Appendix. The flicker floor of two adjacent averaging windows

1. Conventions and statement

A CMOS column integrator is modelled as an ideal linear integrator with time constant T, so that its output changes at a rate equal to its input voltage divided by T. It starts from zero at t = −τ, integrates the reset level of a pixel with negative sign during −τ < t < 0, and integrates the signal level with positive sign during 0 < t < τ. The two windows have the same length τ, and no time elapses between them. A noise voltage x(t), referred to the integrator input, adds to both levels and is unaffected by the switching. With ∫[a, b] denoting an integral from a to b, the two noise averages and their difference are

A₁ = (1/τ) ∫[−τ, 0] x(t) dt,   A₂ = (1/τ) ∫[0, τ] x(t) dt,   D = A₂ − A₁.   (1)

The final output is τ/T times the sum of D and the difference between the two levels. Hence D is the error with which that difference is read, and its variance Var D measures the input-referred readout noise.

The noise is real, has zero mean and is stationary in the wide sense: its covariance C(s) = ⟨x(t) x(t + s)⟩ does not depend on t. Angle brackets denote an ensemble average. The frequency f is measured in hertz, ω = 2πf, and the spectrum S(f) is one-sided, which means

C(s) = ∫[0, ∞] S(f) cos(2πfs) df.   (2)

For an integrable covariance the inverse relation of the Wiener–Khinchin theorem is

S(f) = 4 ∫[0, ∞] C(s) cos(2πfs) ds.   (3)

Flicker noise has S(f) = K/f, where the constant K has the unit of voltage squared. The integral of K/f diverges at both ends, so no process of finite variance has this spectrum at all frequencies. We therefore define Var D as a limit over stationary processes of finite variance whose spectra stay at or below K/f and tend to K/f at every f > 0. The result to be derived is

Var D = (4 ln 2)K ≈ 2.773 K,   (4)

for every window length τ. If the same noise is described by a two-sided spectrum K′/|f|, then K′ = K/2 and the variance reads (8 ln 2)K′. The Allan variance, defined as half of Var D, is (2 ln 2)K.

2. First derivation: the windows as a filter in frequency

The variance as a spectral integral

Define a weight w(t) equal to −1/τ in the first window, +1/τ in the second and zero elsewhere. Then D is the integral of w(t) x(t) over all time. Its mean is zero, and squaring and averaging gives

Var D = ∫∫ w(t) w(t′) C(t − t′) dt dt′.   (5)

Insert Eq. (2) for the covariance. For a process of finite variance S is integrable, while w is bounded and vanishes outside a finite interval, so Fubini's theorem allows the time integrals to be done first. The cosine is the real part of exp(−iωt) exp(iωt′), and the double time integral factorises into a Fourier transform and its complex conjugate:

Var D = ∫[0, ∞] S(f) |H(f)|² df,   H(f) = ∫ w(t) exp(−iωt) dt.   (6)

The second window contributes [1 − exp(−iωτ)]/(iωτ) to H, and the first contributes −[exp(iωτ) − 1]/(iωτ). Their sum is (2 − 2 cos ωτ)/(iωτ). In terms of the dimensionless frequency u = πfτ = ωτ/2,

H = −2i sin²u/u,   |H|² = 4 sin⁴u/u².   (7)

The squared modulus is the product of sin²u/u², which comes from averaging over one window, and 4 sin²u, which comes from subtracting two averages a time τ apart.

Take S = K/f in a band f₁ < f < f₂ and S = 0 outside it. Because df/f = du/u, Eqs. (6) and (7) give

Var D = K ∫[u₁, u₂] (4 sin⁴u/u³) du,   u₁ = πf₁τ,   u₂ = πf₂τ.   (8)

The window length has dropped out of the integrand and remains in the limits alone. The factor sin⁴u/u³ is at most u and also at most 1/u³, so the integral converges as u₁ → 0 and u₂ → ∞. The limit is therefore independent of τ.

Evaluation of the integral

Write φ(u) = sin⁴u = (3 − 4 cos 2u + cos 4u)/8. Its derivatives are

φ′(u) = 4 sin³u cos u,   φ″(u) = 2 cos 2u − 2 cos 4u.   (9)

Two integrations by parts lower the power in the denominator from three to one:

∫[u₁, u₂] (φ/u³) du = b(u₂) − b(u₁) + ∫[u₁, u₂] (cos 2u − cos 4u) du/u,   (10)

where b(u) = −φ/(2u²) − φ′/(2u). At small u the inequalities φ ≤ u⁴ and |φ′| ≤ 4u³ show that b tends to zero. At large u both φ and φ′ are bounded, and b tends to zero again. The boundary terms thus disappear in the limit.

The two cosine terms would each diverge at u = 0, so we separate them while the limits are still finite. Substitute v = 2u in the first and v = 4u in the second. Both become integrals of cos v/v, one from 2u₁ to 2u₂ and the other from 4u₁ to 4u₂. Their common part cancels and leaves

∫[u₁, u₂] (cos 2u − cos 4u) du/u = ∫[2u₁, 4u₁] (cos v/v) dv − ∫[2u₂, 4u₂] (cos v/v) dv.   (11)

In the first integral on the right, replacing cos v by 1 gives ln 2 for any u₁. Since 0 ≤ 1 − cos v ≤ v²/2, this replacement changes the integral by at most 3u₁², which vanishes as u₁ → 0. In the second integral, one integration by parts gives the end values of sin v/v plus the integral of sin v/v². The end values are bounded by 1/(2u₂) and 1/(4u₂), and the remaining integral by 1/(4u₂). The whole is at most 1/u₂ in magnitude and vanishes as u₂ → ∞. Consequently

∫[0, ∞] (sin⁴u/u³) du = ln 2,   (12)

and Eq. (8) tends to Var D = (4 ln 2)K. This proves Eq. (4).

A finite band

Let Ci(y) = −∫[y, ∞] (cos v/v) dv be the cosine integral. Equation (10) then gives the variance for any band as

Var D = 4 [P(u₂) − P(u₁)] K,   P(u) = b(u) + Ci(2u) − Ci(4u).   (13)

The function P rises from −ln 2 at u = 0 to zero at infinity. The part of the integral (12) below u₁ is at most u₁²/2, and the part above u₂ is at most 1/(2u₂²), by the two bounds on the integrand. Both parts are positive, so

0 ≤ (4 ln 2)K − Var D ≤ 2 (u₁² + 1/u₂²) K.   (14)

Equation (13) also locates the noise in frequency. For the unrestricted spectrum, the frequencies below 1/τ, where u < π, supply the fraction 1 + P(π)/ln 2 of the variance, or 97.6 percent.

3. Second derivation: a sum over traps in the time domain

This route builds the noise from model traps in the gate oxide of the input transistor. It computes the variance of D for one trap directly in time and then adds the traps. It uses neither the filter H nor the integral (12).

The covariance of one trap

A trap has an occupancy n(t) equal to 0 or 1. It is a two-state Markov process: when empty it fills at the constant rate k₊, and when filled it empties at the constant rate k₋. The probability p of finding it filled obeys

dp/dt = k₊(1 − p) − k₋p = −λ(p − q),

where λ = k₊ + k₋ is the relaxation rate and q = k₊/λ is the stationary occupancy. A trap known to be filled at time zero is filled at a later time s with probability q + (1 − q) exp(−λs). In the stationary state it is filled at time zero with probability q, so ⟨n(0) n(s)⟩ = q² + q(1 − q) exp(−λs).

Let filling the trap shift the input voltage by a step a. Its contribution to the noise is a(n − q), which has zero mean and the covariance

C(s) = σ² exp(−λ|s|),   σ² = a² q(1 − q).   (15)

The window difference for one trap

Put z = λτ. The variance of either average is the mean of C(t − t′) over a square of side τ in the two times. Collecting the pairs of times that have the same separation s gives

Var A₁ = Var A₂ = (2σ²/τ²) ∫[0, τ] (τ − s) exp(−λs) ds = 2σ² [z − 1 + exp(−z)]/z².   (16)

For the covariance of the two averages, t lies in the second window and t′ in the first. Then t > t′ throughout, and exp(−λ|t − t′|) factorises into exp(−λt) exp(λt′). Each factor averages to [1 − exp(−z)]/z over its own window, so

Cov(A₁, A₂) = σ² [1 − exp(−z)]²/z².   (17)

The variance of the difference is the sum of the two variances minus twice the covariance. Expanding the square in Eq. (17) yields

Var D = σ² g(z),   g(z) = (2/z²) N(z),   N(z) = 2z − 3 + 4 exp(−z) − exp(−2z).   (18)

The function N vanishes at z = 0, and its derivative is twice a square:

N′(z) = 2 − 4 exp(−z) + 2 exp(−2z) = 2 [1 − exp(−z)]².   (19)

For positive z the quantity 1 − exp(−z) is positive and smaller than both z and 1. Integration of Eq. (19) therefore gives 0 < N ≤ 2z³/3 and N ≤ 2z, that is,

0 < g(z) ≤ 4z/3,   g(z) ≤ 4/z.   (20)

By Eq. (19), the ratio of g to the first bound tends to one as z → 0, and its ratio to the second tends to one as z → ∞. The contribution of a slow trap thus vanishes in proportion to λτ, and that of a fast trap in proportion to 1/(λτ).

The distribution of rates

Assume that the traps switch independently, that their voltage steps add, and that they share the same a and q. Let both switching rates fall exponentially with the depth y of the trap in the oxide, so that λ = λ₂ exp(−y/ℓ), with a decay length ℓ. The traps are placed at random, as a Poisson process with a uniform mean number ν per unit depth, between y = 0 and the depth at which λ has fallen to λ₁.

Since |dy| = ℓ dλ/λ, the mean number of traps per unit interval of ln λ is the constant ρ = νℓ. The ensemble average now covers both the switching of the traps and their placement. Variances of independent contributions add, and dλ/λ = dz/z, so Eq. (18) gives

Var D = ρσ² ∫[z₁, z₂] g(z) dz/z,   z₁ = λ₁τ,   z₂ = λ₂τ.   (21)

By Eq. (20) the integral converges as z₁ → 0 and z₂ → ∞. Its limit does not contain τ: a change of window length shifts g along the axis of ln λ, and the density of traps on that axis is uniform.

To express ρσ² through K, apply Eq. (3) to the covariance (15). One trap has the spectrum 4σ²λ/(λ² + ω²). Integrating this with the weight ρ dλ/λ gives

S(f) = (ρσ²/f) (2/π) [arctan(λ₂/ω) − arctan(λ₁/ω)].   (22)

The bracket lies between 0 and π/2, and it tends to π/2 at each f > 0 as λ₁ → 0 and λ₂ → ∞. For finite limits the process has the finite variance ρσ² ln(λ₂/λ₁). The traps therefore form a family of the kind required in Section 1, with

K = ρσ².   (23)

Evaluation of the sum

The integrand of Eq. (21) is (2/z³) N(z). Represent the power by the identity 2/z³ = ∫[0, ∞] ξ² exp(−ξz) dξ, where ξ is a dimensionless variable. All factors are non-negative, so Tonelli's theorem allows the integral over z to be done first. That integral is the Laplace transform of N.

From the three terms of Eq. (19), the transform of N′ is 2/ξ − 4/(ξ + 1) + 2/(ξ + 2), which equals 4/[ξ(ξ + 1)(ξ + 2)]. Because N(0) = 0, the transform of N is this expression divided by ξ:

∫[0, ∞] N(z) exp(−ξz) dz = 4/[ξ²(ξ + 1)(ξ + 2)].   (24)

The factor ξ² cancels, and a rational integral remains:

∫[0, ∞] g(z) dz/z = 4 ∫[0, ∞] [1/(ξ + 1) − 1/(ξ + 2)] dξ = 4 ln 2.   (25)

In the last step the primitive ln[(ξ + 1)/(ξ + 2)] rises from −ln 2 to zero. Equations (21), (23) and (25) together give Var D = (4 ln 2)K, which proves Eq. (4) a second time.

A finite range of rates

Let E₁(y) = ∫[y, ∞] exp(−v) dv/v be the exponential integral. For finite limits,

Var D = K [G(z₂) − G(z₁)],   G(z) = −N/z² − N′/z − 4E₁(z) + 4E₁(2z).   (26)

Indeed, differentiating G and using N″ = 4 exp(−z) − 4 exp(−2z) returns (2/z³) N. The function G rises from −4 ln 2 at z = 0 to zero at infinity. Integrating the bounds (20) over the omitted rates gives

0 ≤ (4 ln 2)K − Var D ≤ K (4z₁/3 + 4/z₂).   (27)

For an unrestricted range of rates, the traps with λ between 1/(10τ) and 10/τ supply 82.0 percent of the variance, according to Eq. (26).

4. What each route assumes

Premises common to both

Both routes take the readout to be linear and the noise to be additive and stationary across the two windows. Both work with second moments, and neither requires a Gaussian distribution of x. Three further premises concern the windows.

First, the two averages enter with equal and opposite gains. If the readout forms (1 + ε)A₂ − A₁ with ε ≠ 0, its filter has H(0) = ε. The integrand of Eq. (6) then approaches ε²K/f at low frequency, and the variance diverges logarithmically as f₁ → 0.

Second, the averages are continuous. If they are replaced by two instantaneous samples a time τ apart, |H|² becomes 4 sin²u = 2 − 2 cos 2u. The constant term makes the variance grow as (2 ln u₂)K when the upper band edge is raised. The subtraction thus secures convergence at low frequency, and the averaging secures it at high frequency.

Third, the windows are contiguous. Let a dead time δ separate them, so that their centres are rτ apart, with r = 1 + δ/τ. The subtraction factor becomes 4 sin²(ru), and φ in Section 2 is replaced by sin²u sin²(ru). The second derivative of this product is

cos 2u + r² cos 2ru − ½(r + 1)² cos[2(r + 1)u] − ½(r − 1)² cos[2(r − 1)u].

It has the form Σ cⱼ cos(kⱼu) with Σ cⱼ = 0. The boundary terms vanish as before, and the argument of Eq. (11) gives −Σ cⱼ ln kⱼ for the integral of this sum divided by u. With the factor ½ from the integrations by parts and the factors 4 and K from Eq. (8),

Var D = K [(r + 1)² ln(r + 1) + (r − 1)² ln(r − 1) − 2r² ln r].   (28)

This tends to (4 ln 2)K as r → 1. In the trap route the dead time multiplies the covariance (17) by exp(−λδ) and leaves the variances (16) unchanged, so Var D increases with δ. Equation (28) is independent of τ at a fixed ratio δ/τ, but it depends on τ at a fixed dead time.

Premises of the frequency route

The first derivation takes the spectrum as given and needs no mechanism for it. It applies to any wide-sense stationary process with the stated spectrum, and Eq. (14) makes the floor accurate when πf₁τ ≪ 1 ≪ πf₂τ.

The independence of τ rests on the spectral exponent. For S = B/f^α with a constant B, the substitution that led to Eq. (8) gives

Var D = B (πτ)^(α − 1) ∫[0, ∞] [4 sin⁴u/u^(2 + α)] du.   (29)

The integral converges for −1 < α < 3. Within that range the variance is independent of τ if and only if α = 1.

Equation (6) is linear in S, so uncorrelated noise sources add their variances. For white noise of one-sided density S₀ and unbounded bandwidth, Parseval's theorem gives ∫[0, ∞] |H|² df = ½ ∫ w² dt = 1/τ. White and flicker noise together therefore give

Var D = S₀/τ + (4 ln 2)K.   (30)

The first term falls as the windows are lengthened, and the variance approaches (4 ln 2)K from above. In this sense Eq. (4) is a floor. The two terms are equal at τ = S₀/[(4 ln 2)K].

Premises of the trap route

The second derivation takes a mechanism as given and derives the spectrum from it. It assumes independent two-state traps in their stationary state, with rates that stay constant during the readout and steps that add linearly. Equation (27) makes the floor accurate when λ₁τ ≪ 1 ≪ λ₂τ.

Its counterpart of the spectral exponent is the uniform density in ln λ. A density proportional to λ^β would put a factor z^β into the integral (21) and a factor τ^(−β) before it. By the limiting forms of g, that integral converges for −1 < β < 1, and independence of τ requires β = 0.

The route also averages over the placement of the traps. One device with a finite set of rates λⱼ has the variance σ² Σ g(λⱼτ). The constant value (4) is the mean of this variance over devices for an unrestricted range of rates. For Poisson placement, Campbell's theorem states that the variance of a sum over points is the density times the integral of the squared summand. For an unrestricted range of rates, the standard deviation of the noise variance among devices, divided by its mean, is therefore

η = √(J/ρ)/(4 ln 2),   J = ∫[0, ∞] g(z)² dz/z.   (31)

Numerical integration gives J = 1.38. The relative scatter of individual devices about the floor thus falls as 1/√ρ.

Why the two limits agree

The routes use different families of processes. The first spectrum vanishes outside a band, whereas the spectrum (22) is positive at every frequency. For any family admitted in Section 1, however, the integrand of Eq. (6) lies below K|H|²/f and tends to it at each f > 0. That function is integrable, as shown after Eq. (8). By the dominated convergence theorem all such families have the same limit, so the definition in Section 1 does not depend on the shape of the cut-offs.

The routes also agree trap by trap. Inserting the spectrum of one trap into Eq. (6) and comparing with Eq. (18) gives

(16z/π) ∫[0, ∞] sin⁴u du/[u²(z² + 4u²)] = g(z).   (32)

The premises applied to a model column

Take windows of τ = 1 µs. Assume a step a = 10 µV, an occupancy q = 0.5 and a density ρ = 4 traps per unit of ln λ. Assume also a white density S₀ = 1.0 × 10⁻¹⁶ V²/Hz and a conversion gain of 100 µV per electron at the integrator input. All values that follow belong to this model.

Equations (15) and (23) give K = 100 µV². The floor is 277 µV², which corresponds to 16.7 µV rms, or 0.167 electrons rms. With the white noise included, Eq. (30) gives 19.4 µV rms. The two terms of that equation are equal at τ = 0.361 µs, so flicker noise is the larger part at the chosen window length.

For the cut-offs assume f₁ = 100 Hz and f₂ = 100 MHz, and set λ₁ = 2πf₁ and λ₂ = 2πf₂ in the trap model. The table lists Var D/K from Eqs. (13) and (26), to be compared with the limit 2.773. Its last column is the rms noise from Eq. (30), which includes white noise and has no cut-offs.

τ (µs)      Band, Eq. (13)      Traps, Eq. (26)      Total rms (µV)
0.01      2.707      2.212      101.4
0.1      2.772      2.710      35.7
1      2.773      2.765      19.4
10      2.773      2.764      16.9
100      2.771      2.691      16.7

At τ = 1 µs the sharp band falls short of the floor by the fraction 2.8 × 10⁻⁶, within the bound 7.4 × 10⁻⁶ from Eq. (14). The trap model falls short by the larger fraction 0.002595, within the bound 0.002598 from Eq. (27).

A plateau at 4 ln 2, several decades wide, appears in both curves when Var D/K from Eqs. (13) and (26) is plotted against τ, with the cut-offs held at f₁ = 100 Hz and f₂ = 100 MHz and without white noise. The variance drops well below the floor as τ approaches 1/(πf₂) or 1/(πf₁), marked by the vertical lines. The trap model leaves the plateau sooner at both ends, in keeping with its bound (27), which is of first order in z₁ and 1/z₂, whereas the bound (14) for the sharp band is of second order in u₁ and 1/u₂.

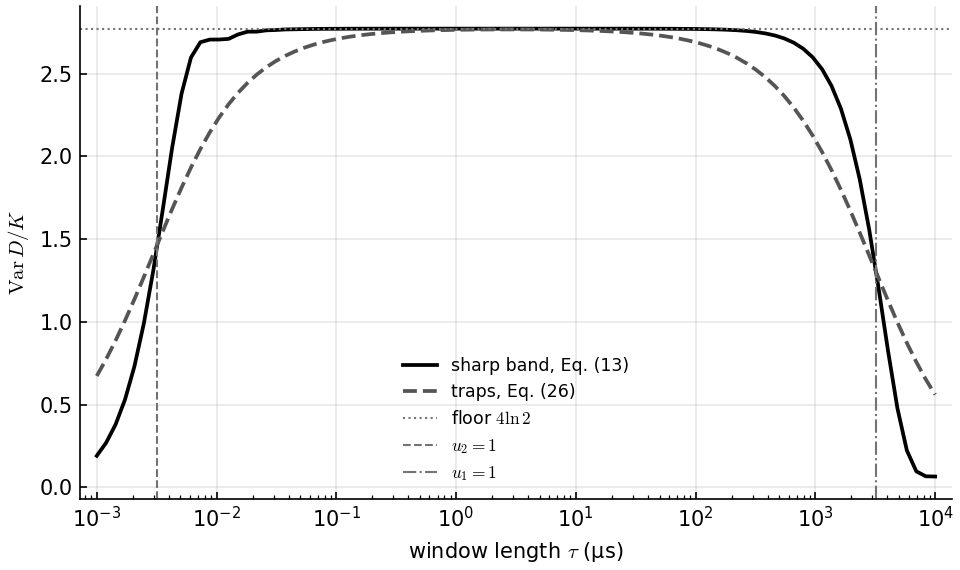

An assumed dead time of 0.5 µs gives r = 1.5, and Eq. (28) then raises the flicker variance to 3.73 K, which is 1.34 times the value for contiguous windows. With contiguous windows and the assumed trap density, Eq. (31) gives a column-to-column standard deviation of the flicker variance equal to 21 percent of its mean, (4 ln 2)K.